# Jamming coverage of random dimer adsorption on a row

> Dimers that adsorb irreversibly and at random on pairs of adjacent empty sites of an initially empty infinite line stop at the coverage $\theta_J=1-e^{-2}$, which is 0.8647.

## Comments on the statement

**1. At "pairs of adjacent sites".** The system is a model Ge(100) row: a line of equivalent sites, labelled by integers $i$, each able to hold one H atom. Sites $i$ and $i+1$ form link $i$, and a link is *free* when both of its sites are empty. An H₂ molecule that dissociates on a free link leaves one atom on each of the two sites; this pair of atoms is the dimer. The links overlap. Each site belongs to two of them, so one adsorption removes up to three free links. These are premises of the model, and the results below are results for the model.

**2. At "irreversibly" and "stop".** An adsorbed atom neither desorbs nor hops, and no molecule bridges two rows. The coverage $\theta$ is the mean number of H atoms per site, so the number of adsorbed molecules per site is $\theta/2$. A configuration is *jammed* when it has no free link. It can still contain empty sites, because an empty site between two occupied ones cannot receive a dimer.

On a jammed row closed into a ring, each empty site is followed by a whole dimer. At most one site in three is therefore empty, and the coverage lies between 2/3 and 1. The value within this interval is set by the probabilities of the jammed configurations.

**3. At "at random".** Each link receives attempts as a Poisson process of rate $k$, independently of all other links. An attempt succeeds if the link is free and has no effect otherwise. The rate $k$ belongs to the link as an unordered pair: the two orientations of the molecule are not counted separately. The reduced time is $\tau=kt$.

The first attempt on a link settles its fate. Either it succeeds, or it meets an occupied site, which stays occupied and defeats each later attempt too. The whole history is thus fixed by the first-attempt times $t_i$, which are independent, exponentially distributed and, with probability one, all different.

**4. At "infinite line".** An infinite line has no first adsorption, since any time interval contains infinitely many attempts. The process is defined instead by a local rule: link $i$ succeeds at $t_i$ if neither of the links $i\pm1$ has succeeded earlier, and fails otherwise. To apply the rule, inspect those neighbours whose times are earlier, then their earlier neighbours, and so on. The inspection moves outward along chains of decreasing times. All orderings of $m$ such times are equally likely, so

$$\Pr(t_i>t_{i+1}>\dots>t_{i+m-1})=\frac{1}{m!},\tag{1}$$

and likewise to the left. This tends to zero as $m$ grows. With probability one both chains end, and the fate of each link is decided by finitely many times. The rule is the same at each link, so the resulting process is invariant under translation.

## First derivation: empty blocks followed in time

**5. At the choice of variable.** Let $P_n(\tau)$ be the probability that $n$ given consecutive sites are all empty, for $n\ge1$. Nothing is required of the sites outside this block, which may be part of a longer empty stretch. By translation invariance $P_n$ does not depend on where the block lies. The coverage is $\theta=1-P_1$, the probability that a given link is free is $P_2$, and the empty start means $P_n(0)=1$.

**6. At the rate equation.** A block that has lost an empty site does not regain it, so there is no gain term. In an interval $d\tau$ each link receives an attempt with probability $d\tau$, independently of the past, and two attempts on the links touching the block have a probability of order $d\tau^2$. These links are of two kinds.

- The $n-1$ inner links are free whenever the block is empty. Together they remove the probability $(n-1)P_n\,d\tau$.
- Each of the two end links joins the block to a site outside it. An attempt there succeeds if that site is empty as well, which makes an empty block of $n+1$ sites. Together they remove $2P_{n+1}\,d\tau$.

Hence

$$\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1},\qquad n\ge1.\tag{2}$$

No probability has been factorised in this count. For $n=1$ it reads $d\theta/d\tau=2P_2$: there is one link per site, and each success deposits two atoms.

**7. At the trial form.** Each equation in (2) calls on the next, so the system does not close at any finite $n$. The dependence on $n$ can nevertheless be separated. For a block to be empty, none of its inner links may have received an attempt, an event of probability $e^{-(n-1)\tau}$. Given that event, the block can be entered at its two ends alone, and what happens there does not involve its length. Try therefore

$$P_n(\tau)=e^{-(n-1)\tau}\,\varphi(\tau),\qquad\varphi(0)=1.$$

The derivative of the exponential supplies the term $-(n-1)P_n$ of (2), and $P_{n+1}=e^{-\tau}P_n$. For each $n$ what remains is the same equation,

$$\frac{d\varphi}{d\tau}=-2e^{-\tau}\varphi .$$

Dividing by $\varphi$ and integrating from 0 to $\tau$ gives $\ln\varphi=-2(1-e^{-\tau})$, so

$$P_n(\tau)=\exp\left[-(n-1)\tau-2\left(1-e^{-\tau}\right)\right].\tag{3}$$

**8. At "the" solution.** Equation (3) is one solution of an infinite system, and it remains to show that the probabilities equal it. Let $D_n$ be the difference between the true probability and the expression (3). Both lie between 0 and 1, so $|D_n|\le1$. The differences obey (2) with $D_n(0)=0$, and the integrating factor $e^{(n-1)\tau}$ gives

$$D_n(\tau)=-2\int_0^\tau e^{-(n-1)(\tau-\sigma)}D_{n+1}(\sigma)\,d\sigma .$$

The exponential is at most 1. Inserting $|D_{n+1}|\le1$ gives $|D_n|\le2\tau$ for all $n$. Inserting this new bound gives $|D_n|\le(2\tau)^2/2$, and after $m$ rounds

$$|D_n(\tau)|\le\frac{(2\tau)^m}{m!}.$$

At fixed $\tau$ the right side tends to zero as $m\to\infty$. Thus $D_n=0$, and (3) is the unique solution that lies between 0 and 1.

**9. At the limit of long times.** Setting $n=1$ gives the coverage at any time,

$$\theta(\tau)=1-\exp\left[-2\left(1-e^{-\tau}\right)\right].\tag{4}$$

A site changes its state at most once, so the probability that it stays empty for good is the limit of $P_1$, namely $e^{-2}$. Meanwhile $P_2=e^{-\tau}P_1$ tends to zero. Each of the countably many links thus has probability zero of staying free, and the final state is jammed with probability one. Its coverage is

$$\boxed{\theta_J=1-e^{-2}.}\tag{5}$$

**10. At the approach to jamming.** Equation (4) can be inverted as $e^{-\tau}=1+\tfrac12\ln(1-\theta)$. Putting this into $d\theta/d\tau=2e^{-\tau}(1-\theta)$ gives the adsorption rate as a function of the coverage reached from the empty start:

$$\frac{d\theta}{d\tau}=(1-\theta)\left[2+\ln(1-\theta)\right].$$

The bracket vanishes at $\theta_J$, while the fraction $1-\theta$ of empty sites is still positive. The coverage still to be gained is $\theta_J-\theta=e^{-2}\left[\exp(2e^{-\tau})-1\right]$. It falls to a chosen value $\epsilon$, with $0<\epsilon<\theta_J$, at

$$\tau_\epsilon=-\ln\left[\tfrac12\ln\left(1+e^2\epsilon\right)\right].\tag{6}$$

To attach a time scale, take an ideal H₂ gas in equilibrium at $p$ = 1 Pa and $T$ = 300 K, with molecular mass $m_{\mathrm{H_2}}$ = 2.016 amu. The Hertz–Knudsen flux $\Phi=p/\sqrt{2\pi m_{\mathrm{H_2}}k_BT}$ is 1.07 × 10¹⁹ cm⁻² s⁻¹. With an assumed capture area $A$ = 0.2 nm² per link and an assumed dissociation probability $s$ = 1 × 10⁻⁶ per impact on a free link, the model has $k=s\Phi A$ = 0.0214 s⁻¹. For $\epsilon$ = 0.0001, equation (6) gives $\tau_\epsilon$ = 7.90, an exposure of 369 s. The parameters $p$, $T$, $s$ and $A$ set this time and drop out of (5).

## Second derivation: a finite row split by its first dimer

**11. At the removal of time.** Take an open row of $N$ sites, which has $N-1$ links and no link beyond either end. When $b$ links are free, each carries the same rate, so the next adsorption falls on any one of them with probability $1/b$. This selection rule is all that the second derivation takes from comment 3. The row jams after at most $N/2$ adsorptions.

Let $u_N$ be the mean number of empty sites left at jamming. A row without sites has $u_0=0$, and a single site cannot be filled, so $u_1=1$. The quantity sought is the limit of

$$\theta_N^{\mathrm{open}}=1-\frac{u_N}{N}$$

as $N\to\infty$.

**12. At the split.** The first dimer lands on each of the $N-1$ links with probability $1/(N-1)$. It leaves an empty row of $j$ sites on its left and one of $N-2-j$ sites on its right, where $j$ runs from 0 to $N-2$. No later dimer can cross it.

The two pieces compete for the subsequent events, so it has to be checked that each fills as an isolated row would. Given that the next event falls in the left piece, it is uniformly distributed over the free links of that piece. Events on the right do not change those links, and the process goes on until neither piece has a free link. The events on the left, read in their own order, therefore follow the selection rule of an isolated row of $j$ sites and leave $u_j$ empty sites on average. The same holds on the right. Means add, so for $N\ge2$

$$u_N=\frac{1}{N-1}\sum_{j=0}^{N-2}\left(u_j+u_{N-2-j}\right).$$

The two sums contain the same terms in opposite order, which gives

$$(N-1)\,u_N=2\sum_{j=0}^{N-2}u_j.\tag{7}$$

The first values are $u_2=0$, $u_3=1$ and $u_4=2/3$. The last can be checked directly. On four sites the middle link is chosen with probability 1/3 and strands both end sites, whereas either outer link leaves room for a second dimer.

**13. At the generating function.** Equation (7) also holds for $N=1$, where both sides vanish. Subtracting the equation for $N-1$ from that for $N$ removes the sum:

$$(N-1)\,u_N-(N-2)\,u_{N-1}=2u_{N-2},\qquad N\ge2.\tag{8}$$

Define $U(x)=\sum_{N\ge0}u_Nx^N$. Since $0\le u_N\le N$, the series converges for $|x|<1$ and may be differentiated term by term there. Multiply (8) by $x^N$ and sum over $N\ge2$. With $u_0=0$, the three terms become

$$\sum_{N\ge2}(N-1)u_Nx^N=xU'-U,$$

$$\sum_{N\ge2}(N-2)u_{N-1}x^N=x\,(xU'-U),$$

$$\sum_{N\ge2}2u_{N-2}x^N=2x^2U.$$

Hence $(1-x)(xU'-U)=2x^2U$. For $0<x<1$, where $U$ is positive, this separates:

$$\frac{U'}{U}=\frac1x+\frac{2x}{1-x}=\frac1x-2+\frac{2}{1-x}.$$

Integration gives $U=Cx\,e^{-2x}/(1-x)^2$. The condition $U(0)=0$ holds for any $C$ and cannot fix it. The constant is the coefficient of $x$, so $C=u_1=1$ and

$$U(x)=\frac{x\,e^{-2x}}{(1-x)^2}.\tag{9}$$

**14. At the coefficients.** Multiply the series $x/(1-x)^2=\sum_{m\ge1}mx^m$ by $e^{-2x}=\sum_{j\ge0}(-2x)^j/j!$ and collect the power $x^N$:

$$u_N=\sum_{j=0}^{N-1}(N-j)\,\frac{(-2)^j}{j!}.\tag{10}$$

If the sum ran over all $j\ge0$, it could be done with

$$\sum_{j\ge0}\frac{(-2)^j}{j!}=e^{-2},\qquad\sum_{j\ge0}j\,\frac{(-2)^j}{j!}=-2e^{-2},$$

and would equal $(N+2)e^{-2}$. The term $j=N$ is zero. Taking back the terms with $j=N+m$, $m\ge1$, gives

$$u_N=(N+2)\,e^{-2}+r_N,\qquad r_N=\sum_{m\ge1}m\,\frac{(-2)^{N+m}}{(N+m)!}.\tag{11}$$

The terms of $r_N$ alternate in sign. The ratio of successive magnitudes is $2(m+1)/[m(N+m+1)]$, which is at most $4/(N+2)$ and so at most 1 for $N\ge2$. By the Leibniz criterion the sum is bounded by its first term:

$$|r_N|\le\frac{2^{N+1}}{(N+1)!},\qquad N\ge2.\tag{12}$$

**15. At the limit of long rows.** Dividing (11) by $N$ gives

$$\theta_N^{\mathrm{open}}=1-e^{-2}-\frac{2e^{-2}}{N}-\frac{r_N}{N}.\tag{13}$$

The last two terms vanish as $N\to\infty$, and

$$\boxed{\lim_{N\to\infty}\theta_N^{\mathrm{open}}=1-e^{-2}.}$$

This is the value (5), obtained without the probabilities $P_n$ and without a time variable. The term in $1/N$ says that each end of a long row adds $e^{-2}$, or 0.135, to the mean number of empty sites.

**16. At periodic boundaries.** On a ring of $N\ge4$ sites the first dimer, wherever it lands, leaves an open row of $N-2$ sites. The mean number of empty sites at jamming is then $u_{N-2}=Ne^{-2}+r_{N-2}$. The two sites taken by the first dimer cancel the end term, and (12) gives

$$\theta_N^{\mathrm{ring}}=1-\frac{u_{N-2}}{N},\qquad\left|\theta_N^{\mathrm{ring}}-\theta_J\right|\le\frac{2^{N-1}}{N!}.\tag{14}$$

The finite sum (10) yields the following mean coverages at jamming.

| $N$ | Open row | Ring |
|---|---|---|
| 4 | 0.833333 | 1.000000 |
| 6 | 0.822222 | 0.888889 |
| 8 | 0.830952 | 0.866667 |
| 10 | 0.837601 | 0.864762 |
| 20 | 0.851131 | 0.864665 |
| 100 | 0.861958 | 0.864665 |
| $\infty$ | 0.864665 | 0.864665 |

## What each route assumes

**17. Premises common to both.** Both routes use overlapping links, equal weight for all free links, immobile and permanent adsorption, and an empty start. Changing any one of these can change the answer.

*Overlap.* If the sites are grouped beforehand into fixed disjoint pairs, and H₂ dissociates within such a pair but not between two of them, no adsorption blocks another. Each pair fills at the rate $k$, so $\theta=1-e^{-\tau}$, which tends to 1. "Paired sites" in the statement must therefore mean any two neighbours.

*Equal weight.* Suppose an event is chosen by picking uniformly an empty site that has an empty neighbour, and then picking uniformly one of its empty neighbours. On four empty sites the middle link is selected with probability $2\cdot\tfrac14\cdot\tfrac12=\tfrac14$ instead of 1/3. The mean number of stranded sites becomes 1/2 instead of 2/3, and a ring of six sites ends at the mean coverage 11/12 instead of 8/9.

*Immobility.* If H atoms hop to adjacent empty sites at a positive rate, any two empty sites of a finite ring can be brought together by a finite sequence of hops. The finite Markov chain then reaches, with probability one, a state with fewer than two empty sites. A ring with even $N$ ends at coverage 1.

*Empty start.* If each site is initially empty with probability $\rho$, independently of the others, then $P_n(0)=\rho^n$. Substitution shows that (2) is solved by

$$P_n=\rho^n\exp\left[-(n-1)\tau-2\rho\left(1-e^{-\tau}\right)\right],$$

and comment 8 again gives uniqueness. The final fraction of empty sites is $\rho e^{-2\rho}$.

**18. What the first route adds.** It needs an infinite, translation-invariant line, so that a single function $P_n$ describes all blocks of length $n$. It also needs independent Poisson attempts, so that the loss in $d\tau$ depends on the present state alone. The common rate may be a prescribed function of time: with $\tau=\int_0^tk(t')\,dt'$, equations (2) to (4) are unchanged, and jamming is approached if this integral diverges.

The route returns the probability that a given site is covered, at any time. The configuration is a function of independent, identically distributed times $t_i$, and it shifts when they are shifted. Birkhoff's ergodic theorem therefore makes this probability equal, with probability one, to the covered fraction of the line in a single realisation.

**19. What the second route adds.** It needs a finite row, in which there is a first dimer, and it needs that dimer to separate the row into two pieces that obey the original rule. In particular, a link at the end of a piece must have the same weight as one in its interior. It makes no assumption about waiting times. The common rate may even depend on the whole configuration, provided that it stays positive, since it cancels from the selection probability $1/b$. The route returns the mean final coverage for each $N$, with the end correction, and gives no time dependence.

**20. Why the two limits agree.** The first route takes the infinite line before the long time, and the second takes them in the opposite order. To compare them, give links $1,\dots,N-1$ of an open row the same first-attempt times as on the infinite line. Site $i$ has the same history in both systems unless the inspection of comment 4 reaches link 0 or link $N$. The first case requires $t_{i-1}>\dots>t_0$ and the second $t_i>\dots>t_N$. By (1) their probabilities are $1/i!$ and $1/(N-i+1)!$. Summing over the sites and using $\sum_{i\ge1}1/i!=e-1$ gives

$$\left|\theta_N^{\mathrm{open}}(\tau)-\theta(\tau)\right|\le\frac{2(e-1)}{N}.$$

The bound is uniform in $\tau$, so the two limits may be interchanged. On a ring of $N=2L$ sites, assign $L$ links to each side of a given site. Its history is that of the infinite line unless the times decrease through all $L$ links on one side, so the coverage differs from (4) by at most $2/L!$ at any time.

**21. What each route tests in lattice kinetic Monte Carlo.** A simulation of this model selects one of the $b$ free links uniformly and advances the time by an exponential waiting time of mean $1/(bk)$. The final coverage tests the selection step. For a ring of 20 sites, (14) puts its mean within 2.2 × 10⁻¹³ of $\theta_J$.

Each run on a ring ends between 2/3 and 1, by comment 2. A variable confined to an interval has a variance of at most a quarter of the squared length, here 1/36. The mean of $M$ independent runs thus has a standard error of at most $1/(6\sqrt M)$, which is 1.7 × 10⁻⁴ for $M$ = 1000000. An open row of 100 sites falls short of $\theta_J$ by 0.0027, more than ten times that figure, so at this resolution a simulation with open ends has to be compared with (13).

The final coverage does not test the clock. A simulation that lists each link twice, once for each orientation, and gives each entry the rate $k$ still selects links uniformly and still jams at $\theta_J$. Its time runs twice as fast: at $kt=1$ its coverage on the infinite line is 0.8226, where (4) requires 0.7175. Equations (13) and (14) thus check the choice of events and the boundaries, and equation (4) checks the rate as well.

Compared with the coverage (4), that of a simulation listing each link twice rises faster but levels off at the same $\theta_J$ = 0.8647, as the plot against $kt$ shows for an initially empty infinite line. The fixed disjoint pairs of comment 17, with $\theta=1-e^{-kt}$, fill more slowly at first, but pass $\theta_J$ at $kt=2$ and tend to 1. An error in the clock thus changes only the approach to jamming, whereas removing the overlap of the links changes the final coverage.

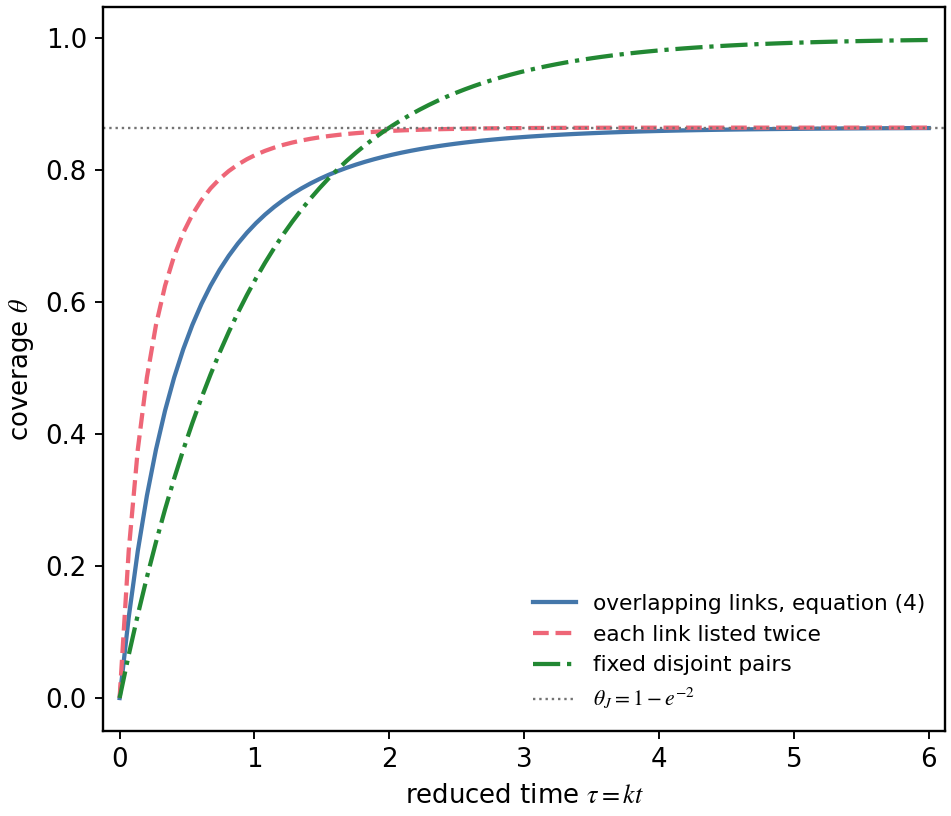

